\section*{How does word-line coupling loss scale in an oxide gain cell?}

I am modelling a two-transistor InGaZnO gain cell. The write word line has an overlap capacitance of 0.1 fF to the storage node, and the node has 1 fF to everything else. After the n-type write transistor has turned off, the word line falls further. How much stored voltage is lost, how does the loss scale, and what node capacitance keeps it within a margin?

\subsection*{Answer}

Let $V_s>0$ be the part of the word-line fall that comes after turn-off, $D$ the resulting drop of the node voltage, $C_c$ the overlap capacitance and $C_n$ all other node capacitance. Premises: both capacitances are constant, the other electrodes stay at fixed potentials, and no charge leaks from the node.

\textbf{Dimensional analysis.} The four quantities $D,V_s,C_c,C_n$ contain two independent dimensions, voltage and capacitance. Two groups remain, so $D/V_s=f(r)$ with $r=C_c/C_n$. Scaling both capacitances by one factor therefore leaves $D$ unchanged at fixed $V_s$.

Charge conservation on the floating node fixes $f$. The node changes by $-D$ and the word line by $-V_s$, hence
\begin{equation}
0=C_c(V_s-D)-C_nD
\quad\Rightarrow\quad
D=\frac{C_c}{C_c+C_n}\,V_s=\frac{r}{1+r}\,V_s .
\end{equation}

\textbf{Capacitance regimes.} For small $C_c$ or large $C_n$, expand $1/(1+r)$ in $r$; for large $C_c$ or small $C_n$, expand $1/(1+1/r)$ in $1/r$:
\begin{equation}
D=\begin{cases}
V_s\,\dfrac{C_c}{C_n}\left(1-\dfrac{C_c}{C_n}+\dots\right), & C_c\ll C_n,\\[2ex]
V_s\left(1-\dfrac{C_n}{C_c}+\dots\right), & C_c\gg C_n.
\end{cases}
\end{equation}
The leading terms meet at $C_c=C_n$, where $D=V_s/2$.

The relative loss rises in proportion to $r$ at first, then bends over near $r=1$ and levels off towards the full word-line fall. The plot shows $D/V_s$ against $r=C_c/C_n$ together with the two leading terms, and it holds for any fixed $V_s$. Your cell, at $r=0.100$, lies on the small-$r$ side, where the full result is slightly below the leading term.

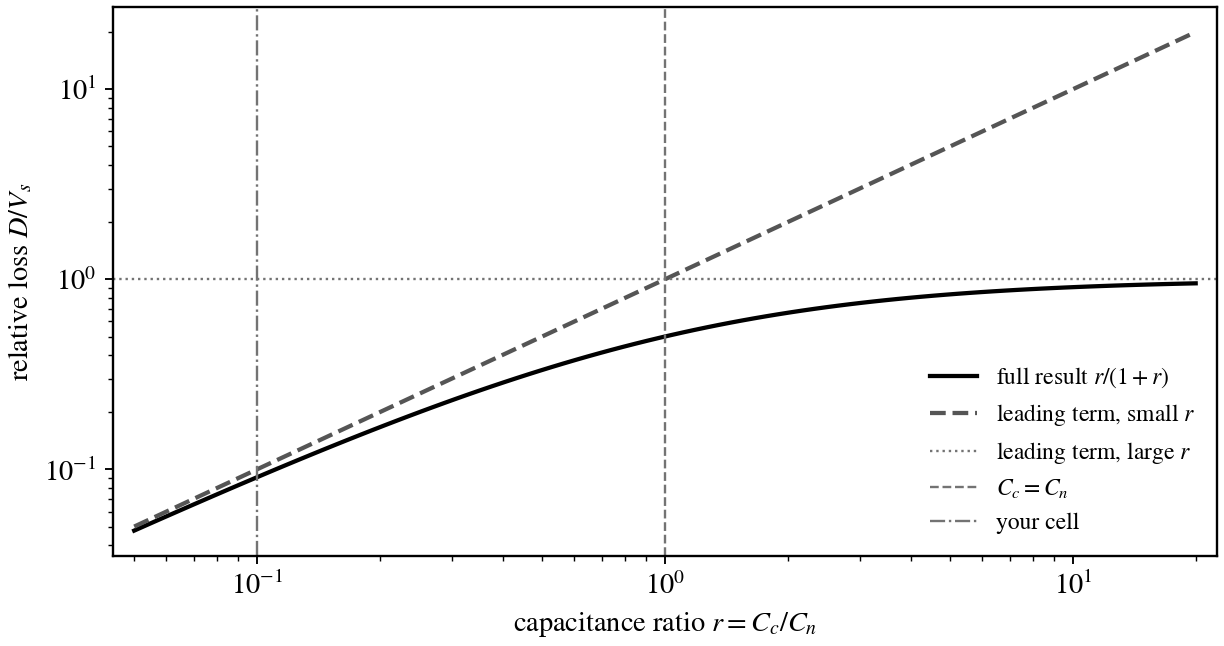

\textbf{Swing and margin.} At fixed capacitances $D$ is proportional to $V_s$ for small and large swings alike. A crossover in $V_s$ appears when a permitted loss $V_m>0$ is introduced: $D=V_m$ at
\begin{equation}
V_s^*=V_m\left(1+\frac{C_n}{C_c}\right).
\end{equation}
For $V_m<V_s$, solving $D\le V_m$ for $C_n$ gives
\begin{equation}
C_n\ge C_{\min}=C_c\left(\frac{V_s}{V_m}-1\right).
\end{equation}
For $V_m\ll V_s$ the leading term is $C_cV_s/V_m$, and the whole correction is $-C_c$. Near $V_m=V_s$, set $\delta=1-V_m/V_s$; then
\begin{equation}
C_{\min}=C_c\frac{\delta}{1-\delta}=C_c(\delta+\delta^2+\dots).
\end{equation}
The requirement passes through $C_{\min}=C_c$ at $V_m=V_s/2$. For $V_m\ge V_s$, every $C_n\ge0$ satisfies it.

\textbf{Numbers for your cell.} Take an assumed $V_s=2$ V and an assumed margin $V_m=0.1$ V. With $r=0.100$, the results are:

\begin{center}
\begin{tabular}{ll}
Loss $D$ & 182 mV\\
Leading small-$r$ term & 200 mV\\
With first correction & 180 mV\\
Required $C_{\min}$ & 1.90 fF
\end{tabular}
\end{center}

The leading term exceeds $D$ by the fraction $r$, since their ratio is $1+r$. The loss exceeds the margin. Any one of these changes, with the other parameters held fixed, brings it to $V_m$:
\begin{itemize}
\item raise $C_n$ to 1.90 fF;
\item reduce $C_c$ to 0.0526 fF;
\item reduce the fall after turn-off to $V_s^*=1.10$ V.
\end{itemize}